# The Bargmann mass superselection rule

A superselection rule states that no observable has matrix elements between certain subspaces of the state space. For a particle with Galilei symmetry, the subspaces of different mass are separated in this way.

## 1. Premises

**P1 (space and time).** Transformations are active. A translation by $\mathbf a$ sends the event $(t,\mathbf x)$ to $(t,\mathbf x+\mathbf a)$. A boost by $\mathbf v$ sends it to $(t,\mathbf x+\mathbf vt)$. Both belong to the Galilei group for every $\mathbf a$ and $\mathbf v$.

**P2 (dynamics).** A free particle has finitely many orthonormal internal states $|n\rangle$. Its state is $\Psi=\sum_n\psi_n(\mathbf x,t)|n\rangle$, and each component obeys

$$i\hbar\,\partial_t\psi_n=-\frac{\hbar^2}{2m_n}\nabla^2\psi_n+\varepsilon_n\psi_n. \tag{1}$$

The masses $m_n>0$ and the internal energies $\varepsilon_n$ are independent constants. The mass operator is $M=\sum_n m_n|n\rangle\langle n|$.

**P3 (action on states).** A transformation moves each component to the transformed events and multiplies it by a smooth phase factor that does not depend on the wave function. It is therefore unitary. It takes solutions of (1) into solutions.

**P4 (the identity changes nothing).** A sequence of transformations whose product is the identity of the group leaves the expectation value of every observable unchanged in every state. Observables are bounded self-adjoint operators, such as the projectors on measurement outcomes. We do not assume that every such operator is an observable.

## 2. The loop on events

Define the *loop* as four operations in this order: translate by $\mathbf a$, boost by $\mathbf v$, translate by $-\mathbf a$, boost by $-\mathbf v$.

> **Predict.** Where does the event $(t,\mathbf x)$ end up?

By P1 the time stays fixed, and the position goes through

$$\mathbf x\to\mathbf x+\mathbf a\to\mathbf x+\mathbf a+\mathbf vt\to\mathbf x+\mathbf vt\to\mathbf x .$$

Every event returns to itself, so the loop is the identity of the Galilei group.

## 3. Boosts and translations on wave functions

Take one component and drop its index. By P3 the boosted wave function is $e^{if(\mathbf x,t)}\psi(\mathbf x-\mathbf vt,t)$ with a real function $f$.

> **Predict.** Can $f$ be zero? Consider what a boost must do to the momentum.

Insert this form into (1). The time derivative produces the extra terms $-\hbar(\partial_tf)\psi-i\hbar\,\mathbf v\cdot\nabla\psi$ on the left. The Laplacian produces $2i\nabla f\cdot\nabla\psi+(i\nabla^2f-|\nabla f|^2)\psi$ in addition to $\nabla^2\psi$. The terms of the original equation cancel because $\psi$ is a solution, which leaves

$$i\hbar\left(\frac{\hbar}{m}\nabla f-\mathbf v\right)\cdot\nabla\psi+\left[\frac{\hbar^2}{2m}\left(i\nabla^2f-|\nabla f|^2\right)-\hbar\,\partial_tf\right]\psi=0 .$$

The value and the gradient of a solution at one event can be chosen independently, so both coefficients vanish. The first gives $\nabla f=m\mathbf v/\hbar$: the boost adds the momentum $m\mathbf v$. Then $\nabla^2f=0$, and the second gives $\partial_tf=-mv^2/2\hbar$. Setting the integration constant to zero, we obtain the boost operator:

$$[B(\mathbf v)\psi](\mathbf x,t)=e^{if_{\mathbf v}(\mathbf x,t)}\psi(\mathbf x-\mathbf vt,t),\qquad f_{\mathbf v}=\frac m\hbar\left(\mathbf v\cdot\mathbf x-\tfrac12v^2t\right). \tag{2}$$

For a translation the same calculation applies with $\mathbf v=0$, so its phase is a constant. Setting that to zero too,

$$[T(\mathbf a)\psi](\mathbf x,t)=\psi(\mathbf x-\mathbf a,t). \tag{3}$$

Substitution shows that $B(\mathbf v)B(\mathbf v')=B(\mathbf v+\mathbf v')$ and $T(\mathbf a)T(\mathbf a')=T(\mathbf a+\mathbf a')$. Each family is thus the exponential of its generators, which follow by differentiating (2) and (3) at zero parameter. With the position operator $\mathbf X$, and all components taken together,

$$T(\mathbf a)=e^{-i\mathbf a\cdot\mathbf P/\hbar},\quad \mathbf P=-i\hbar\nabla,\qquad B(\mathbf v)=e^{i\mathbf v\cdot\mathbf K/\hbar},\quad \mathbf K=M\mathbf X-t\mathbf P .$$

> **Predict.** Boosts and translations commute on events. Do their generators commute?

They do not. Since $[X_i,P_j]=i\hbar\delta_{ij}$ and the components of $\mathbf P$ commute with each other,

$$[K_i,P_j]=i\hbar M\delta_{ij}. \tag{4}$$

The operator $M$ acts on the internal label, so it commutes with $\mathbf K$ and $\mathbf P$.

## 4. The loop on states

With the rightmost factor acting first, the loop operator is

$$L=B(\mathbf v)^{-1}T(\mathbf a)^{-1}B(\mathbf v)T(\mathbf a).$$

> **Predict.** The argument of $\psi$ must return to $\mathbf x$. What happens to the two boost phases?

Apply (2) and (3) in turn, suppressing the time argument:

$$\begin{aligned}
\psi(\mathbf x)&\to\psi(\mathbf x-\mathbf a)\\
&\to e^{if_{\mathbf v}(\mathbf x)}\,\psi(\mathbf x-\mathbf vt-\mathbf a)\\
&\to e^{if_{\mathbf v}(\mathbf x+\mathbf a)}\,\psi(\mathbf x-\mathbf vt)\\
&\to e^{if_{-\mathbf v}(\mathbf x)+if_{\mathbf v}(\mathbf x+\mathbf a+\mathbf vt)}\,\psi(\mathbf x).
\end{aligned}$$

The final phase is

$$\frac m\hbar\left[-\mathbf v\cdot\mathbf x-\tfrac12v^2t+\mathbf v\cdot(\mathbf x+\mathbf a+\mathbf vt)-\tfrac12v^2t\right]=\frac{m\,\mathbf v\cdot\mathbf a}{\hbar}.$$

This holds for each component with its own mass, so

$$\boxed{L=\exp\!\left(\frac{iM\,\mathbf v\cdot\mathbf a}{\hbar}\right)} \tag{5}$$

Traversing the loop in the opposite sense gives $L^{-1}$ and reverses the sign of the phase.

The commutator (4) gives the same result. When $[Y,Z]$ commutes with $Y$ and $Z$, the Baker–Campbell–Hausdorff formula yields $e^{-Y}e^{-Z}e^Ye^Z=e^{[Y,Z]}$. For $Y=i\mathbf v\cdot\mathbf K/\hbar$ and $Z=-i\mathbf a\cdot\mathbf P/\hbar$, we have $[Y,Z]=iM\,\mathbf v\cdot\mathbf a/\hbar$.

> **Predict.** We set two constants to zero in Section 3. Could another choice make $L=1$?

No. Constant phases commute with $B$ and $T$, even if they differ between components. Each operator occurs in $L$ together with its inverse, so the constants cancel.

## 5. The superselection rule

On a state of definite mass, $L$ is an overall phase and changes no expectation value. Now let $\Psi_1$ and $\Psi_2$ be normalized states of masses $m_1$ and $m_2=m_1+\Delta M$. By (5),

$$L(c_1\Psi_1+c_2\Psi_2)=e^{im_1\mathbf v\cdot\mathbf a/\hbar}\left(c_1\Psi_1+c_2e^{i\Delta\varphi}\Psi_2\right),\qquad \Delta\varphi=\frac{\Delta M\,\mathbf v\cdot\mathbf a}{\hbar}. \tag{6}$$

> **Predict.** The identity of the group has changed a relative phase. What must be true of the observables if P4 is to hold?

For an observable $A$, P4 says that $L^\dagger AL-A$ has zero expectation value in every state. By the polarization identity, such an operator on a complex Hilbert space is zero, so $L^\dagger AL=A$.

Let $\Pi_m$ project on the subspace of mass $m$, called a *sector*. Multiply by $\Pi_m$ on the left and $\Pi_{m'}$ on the right, and use (5):

$$\left[e^{i(m'-m)\mathbf v\cdot\mathbf a/\hbar}-1\right]\Pi_mA\,\Pi_{m'}=0 .$$

This holds for all $\mathbf v$ and $\mathbf a$. If $m'\ne m$, choose $\mathbf v\cdot\mathbf a=\pi\hbar/(m'-m)$, which makes the bracket equal to $-2$. Hence

$$\boxed{\Pi_mA\,\Pi_{m'}=0\quad\text{for }m\ne m',\qquad\text{equivalently}\quad[A,M]=0.} \tag{7}$$

This is the Bargmann mass superselection rule, valid under P1 to P4.

> **Predict.** Can a measurement distinguish the superposition in (6) from a mixture?

By (7), $A=\sum_m\Pi_mA\Pi_m$. For any density operator $\rho$, the cyclic property of the trace then gives

$$\operatorname{Tr}(\rho A)=\operatorname{Tr}\Big[\Big(\sum_m\Pi_m\rho\,\Pi_m\Big)A\Big].$$

The superposition therefore makes the same predictions as the mixture of $\Psi_1$ and $\Psi_2$ with weights $|c_1|^2$ and $|c_2|^2$. States with equal mass and different internal energies lie in one sector, and (7) does not restrict their interference.

## 6. The phase as proper time

Now change the premises. Take $\mathbf v$ and $\mathbf a$ along the $x$ axis, with $|v|<c$, and replace the boost of P1 by the Lorentz boost

$$\Lambda(t,x)=\big(\gamma(t+vx/c^2),\ \gamma(x+vt)\big),\qquad\gamma=(1-v^2/c^2)^{-1/2}.$$

In place of P2 and P3, let each component be a scalar wave, moved to the transformed events with no added phase. It is built from plane waves $e^{i(px-Et)/\hbar}$ with $E=\sqrt{m^2c^4+p^2c^2}$. Here $mc^2$ is the whole rest energy, so levels separated by $\Delta E$ differ in mass by $\Delta M=\Delta E/c^2$.

> **Predict.** Does the loop still close?

Since $\Lambda$ is linear, the loop sends $(t,x)$ to

$$\Lambda^{-1}\big[\Lambda(t,x+a)-(0,a)\big]=(t,x+a)-\Lambda^{-1}(0,a).$$

Reversing $v$ gives $\Lambda^{-1}(0,a)=(-\gamma va/c^2,\ \gamma a)$. The loop is therefore a translation in space and time by

$$\delta t=\frac{\gamma va}{c^2},\qquad\delta x=(1-\gamma)a. \tag{8}$$

It turns $\psi(x,t)$ into $\psi(x-\delta x,t-\delta t)$, which multiplies a plane wave by $e^{i(E\,\delta t-p\,\delta x)/\hbar}$.

> **Predict.** Let $c\to\infty$ at fixed $m$, $p$, $v$ and $a$. Both shifts vanish. Does the phase?

It does not. The energy grows as $mc^2$ while $\delta t$ falls as $va/c^2$, so $E\,\delta t\to mva$, and $p\,\delta x\to0$. The limit is the phase in (5), with the same sign.

For an atom at rest, $p=0$ and $t$ is its proper time $\tau$. The upper level evolves relative to the lower by the factor $e^{-i\Delta E\tau/\hbar}$. The loop replaces $\tau$ by $\tau-\delta\tau$, with $\delta\tau=\delta t$, and so adds the relative phase

$$\Delta\varphi_\tau=\frac{\Delta E\,\delta\tau}{\hbar}=\gamma\,\frac{\Delta E}{c^2}\,\frac{va}{\hbar}=\gamma\,\Delta\varphi . \tag{9}$$

Since $\gamma=1+v^2/2c^2+\dots$, the Bargmann phase with $\Delta M=\Delta E/c^2$ equals the proper-time phase to leading order in $v/c$. At finite $c$ and $va\ne0$, the loop (8) is not the identity. P4 then places no condition on it, and the argument of Section 5 does not forbid interference between the two levels.

## 7. Illustration: the clock states of $^{87}\mathrm{Sr}$

Treat the atom as a two-level system with states $|g\rangle$ and $|e\rangle$. Take as given the clock frequency $\nu=$ 429 THz and the ground-state mass $m_g=$ 86.909 amu. Choose a loop with parallel $v=$ 100 m/s and $a=$ 1 m.

The mass difference is $\Delta M=h\nu/c^2=$ 3.16 × 10⁻³⁶ kg, a fraction 2.19 × 10⁻¹¹ of $m_g$.

> **Predict.** Does this fraction set the size of the relative phase?

It does not, because $m_g$ drops out of the relative phase in (6):

$$\Delta\varphi=\frac{\Delta M\,va}{\hbar}=\frac{2\pi\nu\,va}{c^2}.$$

The value is $\Delta\varphi=$ 3.00 rad. By (8), the Lorentz loop sets the clock of an atom at rest back by $\delta\tau=$ 1.11 × 10⁻¹⁵ s. The proper-time phase is $2\pi\nu\,\delta\tau=$ 3.00 rad, which by (9) exceeds $\Delta\varphi$ by the fraction $\gamma-1=$ 5.56 × 10⁻¹⁴.

Prepare the internal state $|+\rangle=(|g\rangle+|e\rangle)/\sqrt2$, with the same spatial wave function for both levels, and consider the projector $Q=|+\rangle\langle+|$. Its expectation value is 1 before the loop. Afterwards it is

$$\langle Q\rangle=\left|\frac{1+e^{i\Delta\varphi}}{2}\right|^2=\cos^2\frac{\Delta\varphi}{2},$$

which equals 0.00507. The first zero lies at $va=c^2/2\nu=$ 105 m²/s.

> **Predict.** Can $Q$ be an observable?

In the Galilean model with masses $m_g$ and $m_g+\Delta M$ it cannot: its expectation value changes under the identity of the group, contrary to P4. In the Lorentz model, for an atom at rest ($p=0$), the same change, with $\gamma\Delta\varphi$ in place of $\Delta\varphi$, is consistent with P4. There it records a clock set back by 1.11 × 10⁻¹⁵ s of proper time.

The plot below shows $\langle Q\rangle=\cos^2(\Delta\varphi/2)$ after the Galilean loop as a function of $va$, at fixed $\nu=$ 429 THz, with the chosen loop marked just short of the first zero. Although every such loop is the identity of the group, the value for $|+\rangle$ oscillates between 1 and 0 with period $c^2/\nu=$ 210 m²/s, whereas P4 would require an observable to keep its initial value. The equal mixture of $|g\rangle$ and $|e\rangle$ has no relative phase to change and gives $1/2$ for every loop.

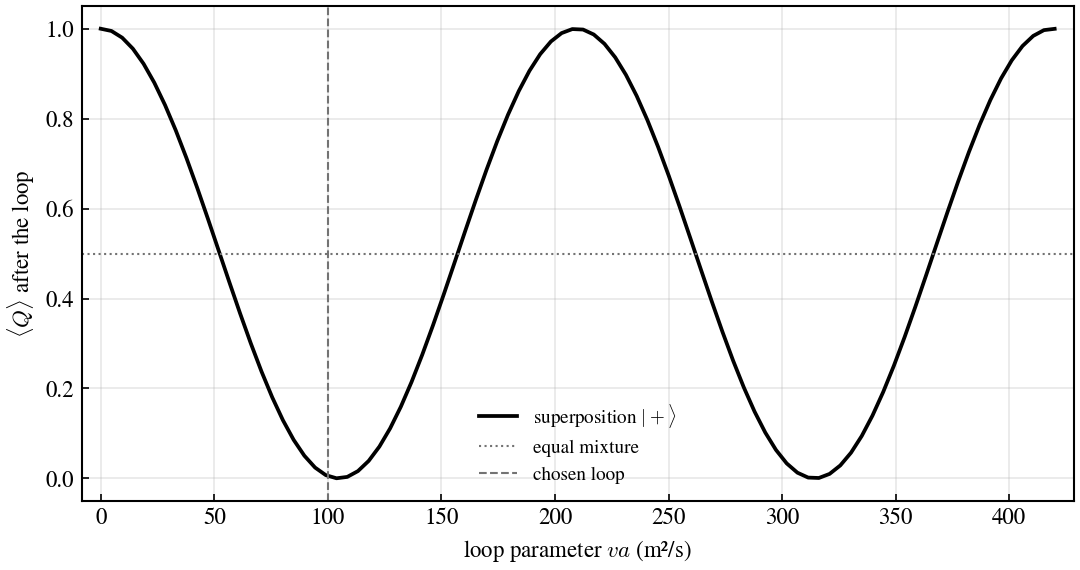

